# Weighing the electrons in a CCD gate by their absorption

## The readings

Take a model n-type polysilicon CCD gate of thickness $d$ = 300 nm, lit at the vacuum wavelength $\lambda$ = 950 nm. An undoped reference film of the same thickness carries the subscript $b$. The optical depth of a film is $A=\alpha d$, where $\alpha$ is the intensity absorption coefficient, so one pass without reflections transmits $e^{-A}$.

The readings below were made for this exercise and rounded as data are. What follows from them belongs to the model film. Their errors are independent, and $d$ and $\lambda$ are taken as free of error.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Sheet density of mobile electrons $N_s$ (cm⁻²) | 1.50 × 10¹⁵ | 3 × 10¹³ |
| Sheet resistance $R_s$ (Ω) | 130 | 1 |
| Optical depth of the gate $A$ | 0.0129 | 0.0004 |
| Optical depth of the reference $A_b$ | 0.0050 | 0.0004 |
| Refractive index of the gate $n$ | 3.579 | 0.003 |
| Refractive index of the reference $n_b$ | 3.600 | 0.003 |

The electron density is $N=N_s/d$ = 5.0 × 10¹⁹ cm⁻³. The unknowns are the mobility $\mu$, the scattering time $\tau$ and the conductivity mass $m$. They are to be inferred under three premises:

1. The films are homogeneous, isotropic and nonmagnetic, and they respond linearly.
2. The electrons, of charge $-q$, share one mass $m$ and one momentum relaxation time $\tau$. This time includes scattering at grain boundaries and is the same for direct current and for light.
3. The rest of the solid contributes a complex relative permittivity $\varepsilon_b$, which includes interband absorption and is the same in both films.

Units are SI. Fields vary as $e^{-i\omega t}$, with $\omega=2\pi c/\lambda$.

## Step 1: The current driven by light

> **Predict.** At fixed $N$ and $m$, a longer $\tau$ raises the direct-current conductivity. Does it also raise the power taken from a light wave?

The drift velocity $v$ in a field $E$ obeys the Drude equation

$$m\frac{dv}{dt}=-qE-\frac{mv}{\tau}.$$

Its periodic solution is $v=-q\tau E/[m(1-i\omega\tau)]$. With $x=\omega\tau$, the current density $-Nqv$ gives the conductivity

$$\sigma=\frac{\sigma_0}{1-ix},\qquad \sigma_0=Nq\mu,\qquad \mu=\frac{q\tau}{m}.$$

The mean power absorbed per volume is $\sigma_1|E|^2/2$, where

$$\sigma_1=\operatorname{Re}\sigma=\frac{\sigma_0}{1+x^2}. \tag{1}$$

At fixed $N$, $m$ and $\omega$, this is proportional to $x/(1+x^2)$, which peaks at $x=1$. Beyond the peak, a longer $\tau$ lowers the absorbed power.

## Step 2: From conductivity to absorption

> **Predict.** Which combination of the two films' data isolates the electrons? Is it $\alpha-\alpha_b$?

The relative permittivity of the gate is

$$\varepsilon=(n+i\kappa)^2=\varepsilon_b+\frac{i\sigma}{\varepsilon_0\omega}=\varepsilon_b+\frac{\sigma_1}{\varepsilon_0\omega}\,(i-x). \tag{2}$$

A wave $e^{i\omega(n+i\kappa)z/c}$ loses intensity at the rate $\alpha=2\omega\kappa/c$, so $\operatorname{Im}\varepsilon=2n\kappa=n\alpha c/\omega$. The imaginary part of (2) then reads

$$n\alpha-n_b\alpha_b=Z_0\sigma_1,\qquad Z_0=\frac{1}{\varepsilon_0c}. \tag{3}$$

Each coefficient must therefore be weighted by its index before the subtraction. The free-carrier part of $\alpha$ is

$$\alpha_{\rm fc}=\frac{Z_0\sigma_1}{n}=\frac{Nq\mu}{\varepsilon_0cn\,(1+x^2)}.$$

For $x\gg1$, replace $1+x^2$ by $x^2$ and insert $x=2\pi c\,m\mu/(q\lambda)$:

$$\alpha_{\rm fc}\simeq\alpha_\infty=\frac{q^3\lambda^2N}{4\pi^2\varepsilon_0c^3\,n\,m^2\mu}. \tag{4}$$

Here $n$ is the index of the doped film. The ratio of the two forms is $\alpha_\infty/\alpha_{\rm fc}=1+1/x^2$.

## Step 3: The inversion

> **Predict.** By (4), absorption at known $N$ fixes the product $m^2\mu$. Which reading separates the two factors, and is the thickness needed?

The sheet resistance separates them. Since $R_s=1/(\sigma_0d)$,

$$\mu=\frac{1}{qN_sR_s}.$$

The condition $x\gg1$ has yet to be checked, so invert the full form (1). Multiply (3) by $d$ and call the result $B$:

$$B=nA-n_bA_b=\frac{Z_0}{R_s(1+x^2)}.$$

With $G=Z_0/(R_sB)$, this gives

$$x=\sqrt{G-1},\qquad \tau=\frac{x}{\omega},\qquad m=\frac{q\tau}{\mu}=\frac{q^2N_sR_s}{\omega}\sqrt{G-1}. \tag{5}$$

The thickness has cancelled from all three unknowns, and $\tau$ does not require $N_s$. A positive $\tau$ exists, and is unique, when $0<B<Z_0/R_s$.

The readings give $B$ = 0.0282, $G$ = 103 and $x$ = 10.1. Hence $\mu$ = 32.0 cm²/(V s), $\tau$ = 5.09 fs and $m$ = 0.280 $m_e$, where $m_e$ is the free-electron mass.

The plot below shows $B$ against $\tau$ at fixed $R_s$ = 130 Ω and $\lambda$ = 950 nm, together with the high-frequency form $Z_0/(R_sx^2)$. The full curve levels off at $Z_0/R_s$ = 2.90 for $x\ll1$, where absorption says little about $\tau$, and falls as $1/\tau^2$ for $x\gg1$. It crosses the value from the readings only once, at $\tau$ = 5.09 fs, where the two forms nearly coincide.

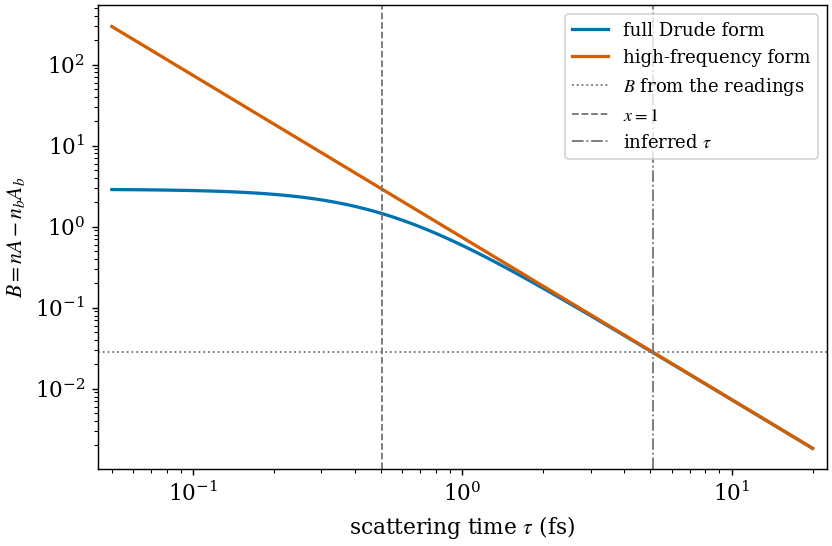

The free-carrier coefficient is $\alpha_{\rm fc}=B/(nd)$ = 262 cm⁻¹, which is 61 % of the gate's total absorption coefficient. With the inferred parameters, (4) gives 265 cm⁻¹, higher by 0.98 %.

## Step 4: How the errors carry through

> **Predict.** A high reading of $R_s$ raises the prefactor of $m$ in (5) but lowers $G$. Which effect wins?

Work to first order in the errors, written $\delta$. The definition of $G$ gives $\delta G/G=-\delta R_s/R_s-\delta B/B$. Differentiating $x=\sqrt{G-1}$ gives

$$\frac{\delta x}{x}=s\,\frac{\delta G}{G},\qquad s=\frac{G}{2(G-1)}=\frac{1+x^2}{2x^2}.$$

The three unknowns therefore shift by

$$\frac{\delta\mu}{\mu}=-\frac{\delta N_s}{N_s}-\frac{\delta R_s}{R_s},\qquad \frac{\delta\tau}{\tau}=-s\left(\frac{\delta R_s}{R_s}+\frac{\delta B}{B}\right),$$

$$\frac{\delta m}{m}=\frac{\delta N_s}{N_s}+(1-s)\frac{\delta R_s}{R_s}-s\,\frac{\delta B}{B}.$$

For $x>1$ the factor $s$ lies between $1/2$ and $1$, so the prefactor wins and the inferred mass rises. Here $s$ = 0.505. As $x\to0$, $s$ diverges, because $\sigma_1$ approaches $\sigma_0$ and their ratio loses its dependence on $\tau$.

Independent errors add in quadrature. Writing $u$ for a standard uncertainty,

$$u_B^2=(n\,u_A)^2+(A\,u_n)^2+(n_b\,u_{A_b})^2+(A_b\,u_{n_b})^2.$$

Let $r$ denote a relative uncertainty. Then $r_B$ = 7.2 %, larger than the 3.1 % of $A$ itself: subtracting the reference shrinks the signal and adds a second error. The electrical readings have $r_N$ = 2.0 % and $r_R$ = 0.77 %. The shifts above yield

$$r_\mu^2=r_N^2+r_R^2,\qquad r_\tau^2=s^2(r_R^2+r_B^2),$$

$$r_m^2=r_N^2+(1-s)^2r_R^2+s^2r_B^2.$$

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $\mu$ in cm²/(V s) | 32.0 | 0.7 |
| $\tau$ in fs | 5.09 | 0.19 |
| $m/m_e$ | 0.280 | 0.012 |

The term in $B$ supplies 76 % of the variance of $m$, so better optical depths would reduce its uncertainty most.

Solving (4) for the mass, in place of (5), would overestimate it by the factor $\sqrt{1+1/x^2}$, that is, by 0.49 %. This is smaller than $r_m$ = 4.2 %, so the high-frequency formula suffices for these readings.

## Step 5: A test of the model

> **Predict.** The inversion used the imaginary part of (2). What does the real part say about the index of the gate?

The electrons lower the real part of the permittivity by

$$D=(n_b^2-\kappa_b^2)-(n^2-\kappa^2)=\frac{x\,\sigma_1}{\varepsilon_0\omega}=\frac{xB\lambda}{2\pi d}.$$

The last form, with the inferred $x$, predicts $D$ = 0.143. The first form, with $\kappa=A\lambda/(4\pi d)$ and likewise for $\kappa_b$, gives 0.151 from the readings. The two index errors contribute an uncertainty $2\sqrt{(n\,u_n)^2+(n_b\,u_{n_b})^2}$ = 0.030 to this value.

The two values of $D$ differ by less than that uncertainty. One mass and one scattering time thus account for the sheet resistance, the added absorption and the lowered index of the model gate.